A WRONG ATTEMPT WITH Jₗ, AND ITS REPAIR TO J₂ₗ: MOMENTUM ON A HARMONIC CHAIN

Lecturer: Fix the model first. An infinite chain has equal masses M joined by springs K, with displacement uₗ and momentum pₗ at site l:

H = Σₗ [pₗ²/2M + K(uₗ₊₁ − uₗ)²/2].

A wave exp(iql), with q the phase per site, has frequency ω(q) = ωₘ|sin(q/2)|, where ωₘ = 2√(K/M). The equations of motion are linear, so

uₗ(t) = Σₙ [Aₗ₋ₙ(t) uₙ(0) + Bₗ₋ₙ(t) pₙ(0)/M],
Aₗ(t) = (1/2π) ∫ dq exp(iql) cos(ωt), q from −π to π,

and Bₗ is the same integral with sin(ωt)/ω in place of cos(ωt). Since [uₙ(0), p₀(0)] = iħδₙ₀,

[uₗ(t), p₀(0)] = iħ Aₗ(t).

Student: And the thermal correlation?

Lecturer: Differentiate uₗ(t) and use dBₗ/dt = Aₗ. The initial momenta then enter pₗ(t) as Σₙ Aₗ₋ₙ(t) pₙ(0). In classical equilibrium the momenta are independent of the displacements, and ⟨pₙ(0)p₀(0)⟩ = M k_BT δₙ₀. Hence

⟨pₗ(t)p₀(0)⟩ = M k_BT Aₗ(t).

One function serves both. Show me your evaluation of it.

WRONG ATTEMPT (its result is false)

Student: I write z = ωₘt.

(1) Aₗ = (1/2π) ∫ dq exp(iql) cos(z sin(q/2)), q from −π to π.

(2) The integrand has period 2π, so I may average over two periods:
Aₗ = (1/4π) ∫ dq exp(iql) cos(z sin(q/2)), q from −2π to 2π.

(3) Under q → q + 2π, sin(z sin(q/2)) changes sign and exp(iql) does not. That term integrates to zero, so I may add it:
Aₗ = (1/4π) ∫ dq exp(iql − iz sin(q/2)), q from −2π to 2π.

(4) With q = 2θ and dq = 2dθ:
Aₗ = (1/2π) ∫ dθ exp(ilθ − iz sin θ) = Jₗ(z), θ from −π to π.

The phase lθ − z sin θ is stationary where cos θ = l/z, which needs |l| ≤ z. So the front runs at ωₘ sites per unit time.

END OF WRONG ATTEMPT

THE SYMPTOM

Lecturer: Compare the two neighbours of site 0. H is unchanged under l → −l, so A₋₁ = A₁. Your formula gives J₋₁ = −J₁.

Student: Then I write |l| for l, and the symmetry is back.

Lecturer: Test that at short times. Give site 0 a momentum p₀ and leave everything else at rest, so that pₗ(t) = Aₗ(t)p₀. To lowest order u₀ = p₀t/M, and the force on site 1 is Ku₀. Integrating it gives

p₁ = Kt²p₀/2M = z²p₀/8.

J₁(z) starts as z/2. That needs a non-zero force on site 1 at t = 0, when the spring is still unstretched.

Student: But my original formula conserves momentum. The sum of Jₗ(z) over all l is 1.

Lecturer: It is, and the odd orders cancel in pairs in that sum. The even orders alone therefore also add up to 1, and this check cannot tell Jₗ from J₂ₗ. The start z²/8 can: it is the leading term of J₂.

THE FAULTY LINE

Student: So which line is wrong?

Lecturer: Line (4). You replaced q by 2θ in the sine and in dq, but exp(iql) must become exp(2ilθ). Lines (1) to (3) stand.

THE MENDED DERIVATION

Student: Then line (4) reads

Aₗ = (1/2π) ∫ dθ exp(2ilθ − iz sin θ) = J₂ₗ(z), θ from −π to π,

and the results are

[uₗ(t), p₀(0)] = iħ J₂ₗ(ωₘt),
⟨pₗ(t)p₀(0)⟩ = M k_BT J₂ₗ(ωₘt).

Lecturer: Now find the front again.

Student: The phase is stationary where cos θ = 2l/z, so the front is at |l| = ωₘt/2. The group velocity dω/dq = (ωₘ/2) cos(q/2), for q between 0 and π, has the same upper limit, reached as q → 0. That is the sound velocity in sites per unit time. But why should the signal be small outside, and not merely smaller?

Lecturer: Take l > 0 and 2l > z, and shift the contour from θ to θ + iα with α > 0. Periodicity cancels the two end pieces. The modulus of the integrand is then at most exp(z sinh α − 2lα). Choose cosh α = 2l/z:

|J₂ₗ(z)| ≤ exp[−2l(α − tanh α)].

Since α > tanh α, the bound falls exponentially with l at a fixed ratio 2l/z > 1. Reflection covers l < 0.

Student: And at the front itself?

Lecturer: There small θ matters, so use sin θ ≈ θ − θ³/6. Set 2l = z + s(z/2)^(1/3) and θ = (2/z)^(1/3) x. The phase becomes sx + x³/3, and for large z at fixed s

J₂ₗ(z) ≈ (2/z)^(1/3) Ai(s).

One unit of s spans (1/2)(ωₘt/2)^(1/3) sites, so the front broadens as t^(1/3).

Student: At l = 0 the correlation must die out. Where is the friction?

Lecturer: There is none. For large z the stationary points θ = ±π/2 give

J₀(z) ≈ √(2/(πz)) cos(z − π/4),

an envelope falling as t^(−1/2). To see where the energy goes, define y₂ₗ = pₗ/√M and y₂ₗ₊₁ = −√K(uₗ₊₁ − uₗ). The equations of motion become

dyₙ/dz = (yₙ₋₁ − yₙ₊₁)/2,

which is the recurrence of the Bessel functions. After a kick at site 0, yₙ = Jₙ(z) y₀. Even orders are momenta and odd orders are spring stretches. The energy is Σₙ yₙ²/2, and it stays constant because Σₙ Jₙ² = 1. It leaves site 0 and spreads over the chain.

THE SIZE OF THE ERROR

Student: My exercise asks for the velocity autocorrelation, which is l = 0. Both formulas give J₀ there, so my answer survives.

Lecturer: At l = 0 it does. Put in numbers for a classical model chain with the silicon mass, 28.085 amu, an assumed ωₘ/2π of 12 THz and an assumed temperature of 1200 K. Dividing by M² gives

⟨vₗ(t)v₀(0)⟩ = (k_BT/M) J₂ₗ(ωₘt).

At t = 0.15 ps the autocorrelation is −3.91 × 10⁴ m²/s² in both versions. Now go to site 10.

Student: With Jₗ I get 1.05 × 10⁵ m²/s². With J₂ₗ I get 33.6 m²/s². The slip is too large by a factor of 3110.

Lecturer: The front explains it. The correct one moves at 37.7 sites per ps and reaches site 10 at 0.265 ps. Yours moves at 75.4 sites per ps and gets there at 0.133 ps. At the chosen time your front has passed the site and the correct one has not arrived.

When does the correlation at site 10 set in, according to each formula? The plot follows ⟨vₗ(t)v₀(0)⟩ at this site in time, for the same silicon mass, ωₘ/2π = 12 THz and 1200 K, with vertical lines at the two front times. Each curve is close to zero well before its own front, rises through it and peaks soon after, so the correct signal comes distinctly later than yours.

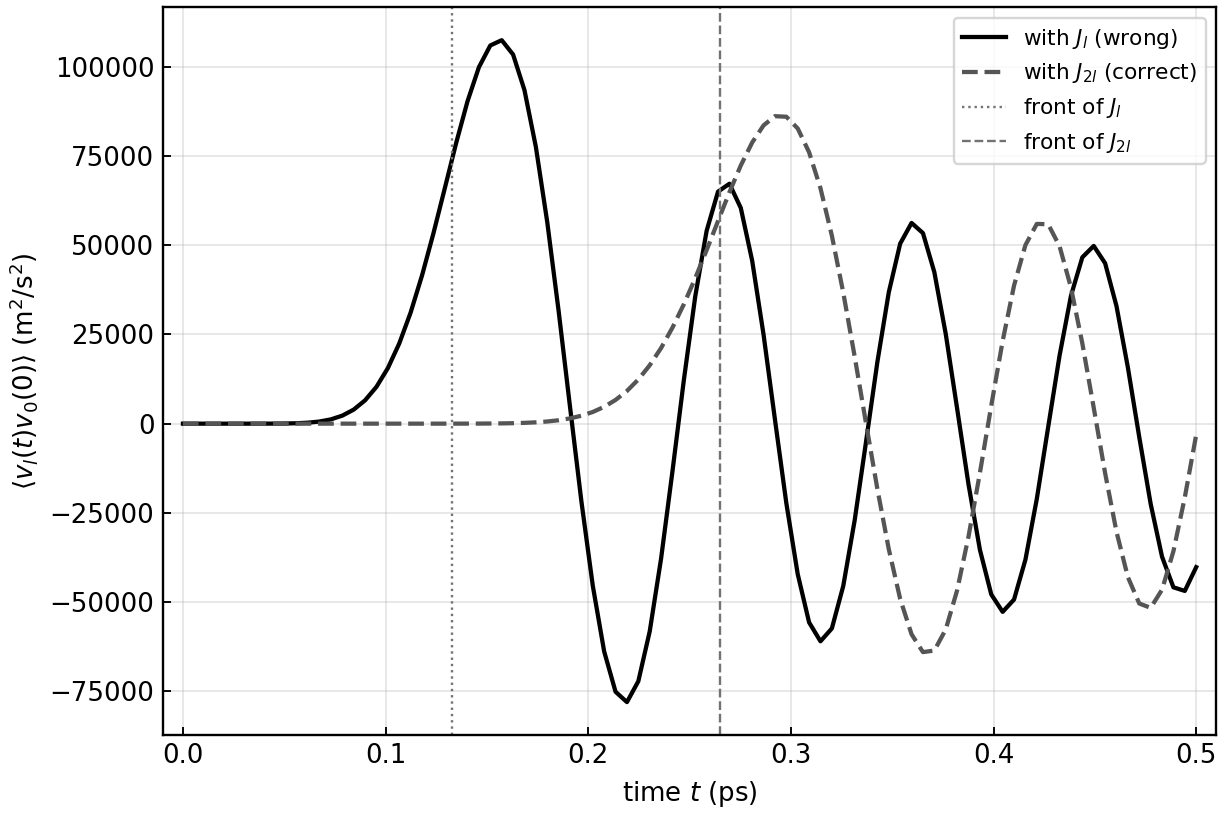

Student: So the slip doubles the sound velocity and leaves the autocorrelation untouched.

Lecturer: Yes. The commutator holds for the infinite harmonic chain with nearest-neighbour springs, and the thermal correlation needs classical equilibrium as well.